Redeposition on the sidewall of a sputter-etched trench

Some of the atoms sputtered from the floor of a trench strike a sidewall and stick there. The height profile of this deposit follows from a model with three flat faces and three linear equations.

Premises

The trench is straight and infinitely long, with a flat floor of width w and vertical walls of height H. The coordinate x runs across the floor from the foot of one wall, y runs along the trench, and z is the height above the floor. Ions arrive vertically with number flux density J and eject Y atoms each, so the floor emits the uniform flux density Γ = YJ. The ions do not strike the walls, and the walls are not sputtered.

Emission follows the cosine law: the rate per unit floor area and unit solid angle is (Γ/π) cos θ, where θ is measured from the surface normal. The atoms fly in straight lines without collisions. An atom that reaches a wall sticks with probability s, independent of angle, and then stays where it landed. Atoms that do not stick are not followed further. The sticking flux density j(z) therefore counts first arrivals, and for s = 1 it is the whole deposit. The deposit is taken neither to narrow the trench nor to shade the floor.

The three-face model

Consider two surface elements dA and dA′ a distance r apart, whose normals make angles θ and θ′ with the line joining them. The second subtends the solid angle cos θ′ dA′/r² at the first. If the first emits by the cosine law, the second receives atoms at the rate

dQ = Γ [cos θ cos θ′/(πr²)] dA dA′.  (1)

Now choose a height z ≤ H and draw a right triangle in the cross-section of the trench. Face 1 is the floor, of width w. Face 2 is the wall from its foot up to z. Face 3 is an imaginary plane from the top of face 2 to the far corner of the floor, of width ℓ = √(w² + z²). An atom that crosses face 3 has left a convex region along a straight line and cannot reach face 2.

Define the exchange length Sᵢₖ so that ΓSᵢₖ is the rate, per unit length of trench, at which atoms would reach face k if face i emitted uniformly by the cosine law. These lengths depend on geometry alone, so they are defined for the wall and the imaginary plane as well, although neither emits.

Three properties fix them. A flat face sends nothing to itself, so Sᵢᵢ = 0. The bracket in (1) is symmetric in the two elements, so Sᵢₖ = Sₖᵢ, which is reciprocity. Each atom leaving one face reaches one of the other two, so the exchange lengths of a face add up to its width:

S₁₂ + S₁₃ = w,
S₁₂ + S₂₃ = z,
S₁₃ + S₂₃ = ℓ.  (2)

This is the smallest closed model, since two flat faces cannot enclose a cross-section. With N faces there are N(N − 1)/2 unknowns and N sum rules, and the two counts agree at N = 3. Adding two of the equations and subtracting the third gives

S₁₂ = (w + z − ℓ)/2,  S₁₃ = (w + ℓ − z)/2,  S₂₃ = (z + ℓ − w)/2.  (3)

Write G(z) for S₁₂ as a function of the chosen height. Per unit length of trench, atoms stick to the wall below z at the rate

∫₀ᶻ j(z′) dz′ = sΓG(z),  G(z) = [w + z − √(w² + z²)]/2.  (4)

Because z was arbitrary, (4) can be differentiated, which gives the redeposition profile

j(z) = sYJ (1/2)[1 − z/√(z² + w²)].  (5)

At the foot, z → 0, the profile equals sYJ/2: half the emitted flux density times the sticking probability. Its slope, −sΓw²/(2ℓ³), is negative at every height. It falls to half its foot value at z = w/√3 and approaches sΓw²/(4z²) for z ≫ w.

The floor emits Γw atoms per unit time and length, and the two walls intercept 2ΓG(H) of them. With the aspect ratio A = H/w, the fraction that leaves the trench without touching a wall is

P = 1 − 2G(H)/w = √(1 + A²) − A.  (6)

Comparison with the general integral

The general statement sums (1) over the floor and allows the emission Γ(x) to vary across it. For a floor element at (x, y, 0) and a wall element at (0, 0, z), one has r² = x² + y² + z², cos θ = z/r and cos θ′ = x/r. The bracket in (1) becomes xz/(πr⁴). With a² = x² + z², the integral of 1/r⁴ over all y is π/(2a³), so

j(z) = (s/2) ∫₀ʷ Γ(x) xz (x² + z²)^(−3/2) dx.  (7)

For constant Γ, the factor xz(x² + z²)^(−3/2) has the antiderivative −z/√(x² + z²), and (7) reduces to (5). The three-face model and the integral thus agree at every height and for every width.

The integral also shows which premise the factor 1/2 rests on. Substituting x = zu gives

j(z) = (s/2) ∫ Γ(zu) u (1 + u²)^(−3/2) du,  with u from 0 to w/z.  (8)

The weight u(1 + u²)^(−3/2) integrates to 1 between 0 and ∞. If Γ(x) is bounded and continuous at the corner, dominated convergence gives j → sΓ(0)/2 as z → 0. The foot value is therefore set by the emission next to the wall and does not require a uniform floor.

It does depend on the angular law. Let a uniform floor emit (3Γ/2π) cos²θ per unit solid angle, which has the same total Γ. The bracket in (1) is replaced by 3cos²θ cos θ′/(2πr²) = 3xz²/(2πr⁵). This is not symmetric in the two elements, so the reciprocity used in (2) is lost. The integral of 1/r⁵ over all y is 4/(3a⁴), and the integral over x then gives

j(z) = sΓw²/[π(w² + z²)],  (9)

whose foot value is sΓ/π.

Thickness left by a receding floor

Return to uniform cosine emission. Let the metal and the deposit have the same atomic density n, so that the floor recedes at the speed v = Γ/n and the deposit grows at the rate j/n. The etch starts at the lower edge of a mask that does not erode, and it stops at depth d. Mask and metal form one vertical wall with the same s, and (5) is applied at each instant to the current position of the floor.

A wall point at height z above the final floor had the height ζ above the moving floor, with dζ = v dt. For z ≤ d the point was uncovered at ζ = 0. For z > d it lies on the mask and started at ζ = z − d. Since (j/n) dt = sG′(ζ) dζ, the final thickness is

δ(z) = sG(z) for z ≤ d,
δ(z) = s[G(z) − G(z − d)] for z > d.  (10)

The first branch rises with z. The second falls, because G′ decreases with height. The deposit is therefore thickest at the lower edge of the mask. It vanishes at the foot, where the flux is greatest but the exposure time is zero.

Numbers for a one-micrometre space

Take a model of copper sputter-etched at room temperature, with w = 1000 nm, a mask 650 nm thick and an etch depth d = 100 nm. The assumed parameters are J = 10¹⁶ cm⁻² s⁻¹, Y = 2, s = 0.8 and n = 8 × 10²² cm⁻³, and the results below belong to this model. The floor emits Γ = 2.00 × 10¹⁶ cm⁻² s⁻¹ and recedes at 2.50 nm/s, so the etch lasts 40 s. The sticking flux density at the foot is 8.00 × 10¹⁵ cm⁻² s⁻¹.

At the end H = 750 nm, and the triangle drawn to the top of the wall has sides in the ratio 3 : 4 : 5. Equation (3) gives S₁₂ = 250 nm, S₁₃ = 750 nm and S₂₃ = 500 nm. Each wall intercepts 1/4 of the emitted atoms, and P = 0.50, in agreement with (6). The flux falls to half its foot value at z = 577 nm. Equations (4), (5) and (10) give the following values.

z (nm) | G (nm) | j/(sΓ) | j/n (nm/s) | δ (nm)
0 | 0 | 1/2 | 1 | 0
100 | 47.5 | 0.450 | 0.900 | 38.0
250 | 110 | 0.379 | 0.757 | 32.2
500 | 191 | 0.276 | 0.553 | 23.6
750 | 250 | 0.200 | 0.400 | 17.1

At the lower edge of the mask the two deposits together amount to 7.6 percent of the nominal width. Since Y, J and n have cancelled from (10), a change of ion flux or yield alters the duration of the etch but leaves the thickness profile at a given depth unchanged, for fixed s and geometry.

The plot below shows the thickness profile (10) for w = 1000 nm and s = 0.8, at the etch depth d = 100 nm of the table and for deeper etches of 200 nm and 300 nm. On the metal all three profiles rise from zero along the same curve sG(z). Each peaks in a kink at the lower edge of the mask, z = d, and then falls more slowly along the mask, so a deeper etch leaves a thicker peak farther above the floor.

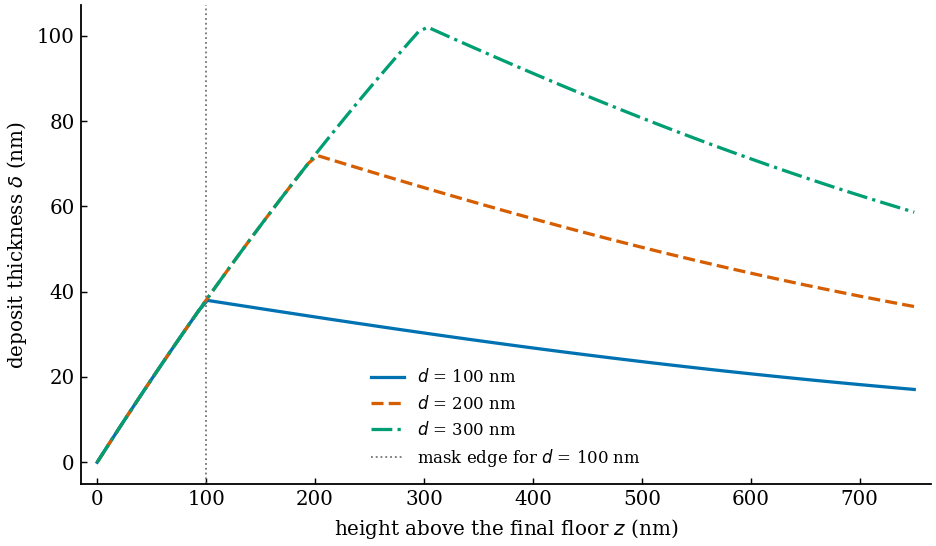

